# When a straight line gives the bulk thermal conductivity

Whether a chip sheds its heat, or a thermoelectric keeps its temperature difference, depends on the thermal conductivity of the material. An atomistic simulation can supply it, but often only for a bar much shorter than the real part. In crystals that insulate or semiconduct, most heat travels as lattice vibrations, phonons, and a short bar cuts off the longest flights. The usual remedy is to simulate several lengths $L$ and extrapolate with

$$\frac{1}{\kappa(L)}=\frac{1}{\kappa_\infty}\left(1+\frac{\ell}{L}\right).$$

Here $\kappa(L)$ is the conductivity of the bar, taken with the full temperature difference between its baths, $\kappa_\infty$ is the bulk value, and $\ell$ is the distance over which phonons are scattered back. The formula assumes one $\ell$ for all phonons. The figure tests it on two model spectra with many, each group of phonons crossing the bar independently.

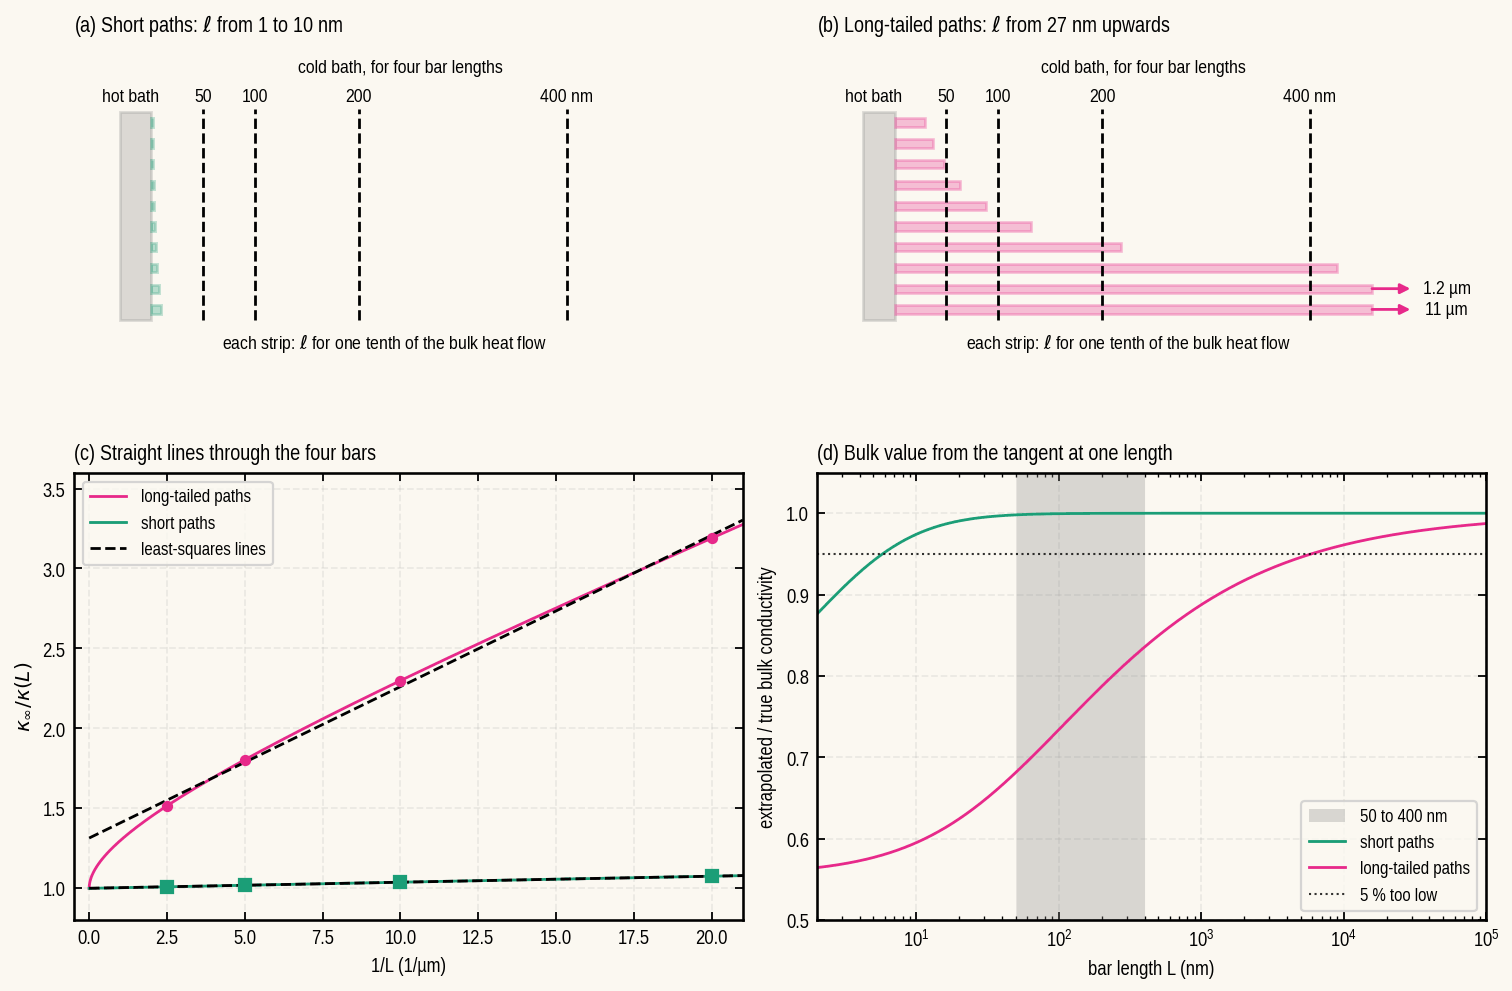

## Same bars, different answers

In (c), a perfect extrapolation would meet $1/L=0$ at a height of 1. The lower dashed line does. Follow the upper one to the same place and invert the height you find there: about a quarter of the bulk conductivity has gone missing. Yet between the magenta points that line fits well, and a few per cent of noise would hide the bend. The damage is done to the left of the last point, where the true curve plunges.

Panel (b) shows what causes the plunge. Each strip stands for a tenth of the bulk heat flow, and several run past even the longest bar. As the bar grows, these carriers come into play one after another, so no single $\ell$ describes all lengths.

## How long is long enough?

Panel (d) turns this into a working range. It uses the tangent to the curve at one length, the best a straight line can do with data close to that length. Take a 5 % error as acceptable and look for the crossings with the dotted line:

- **Short paths:** the formula is good enough from about 6 nm upwards. That is only about twice the median path of 3 nm, and shorter than the longest paths in the spectrum.
- **Long-tailed paths:** it is good enough only from about 6 µm. In (b), five strips end before the 100 nm mark and five pass it, so the median path is near 100 nm. The bar must be some sixty times longer than that.

A rule such as "use bars a few times the typical path" would therefore serve the first material and fail the second. What spoils the line is heat carried by groups that the bar suppresses very unequally, and the tail decides that. Brute force helps slowly: from $10^4$ to $10^5$ nm, the magenta error shrinks from about 4 % to a little over 1 %, roughly a factor of three for a bar ten times as long.

The long-tailed spectrum is built with values roughly like silicon's at room temperature, but real silicon has more of its heat in long paths. Treat 6 µm as a sign of the scale, not as a specification for silicon.

If you don't know the spectrum, drop the shortest bars and extrapolate again. With the two leftmost magenta points in (c), at heights of 1.52 and 1.80, the line reaches $2\times1.52-1.80=1.24$ at $1/L=0$. The estimate rises from about 0.76 to $1/1.24\approx0.81$ of the bulk value, a gain of about 7 %. These points are free of noise, so the drift can only mean that longer paths are still coming into play. Your own data must be precise enough to show it, because extrapolation magnifies noise: an independent 1 % error in each bar's conductivity scatters that gain by about 3 percentage points. Errors of half a per cent would leave the drift readable; the few per cent that hide the bend would hide the drift too.

A steady estimate is weaker evidence than it sounds. At the far left of (d), the magenta curve is almost flat: bars of 2 to 5 nm would agree closely with one another on a bulk value more than 40 % too low. To trust the line, you need agreement between lengths and also independent evidence that the paths carrying the heat, tail included, are short compared with the bars.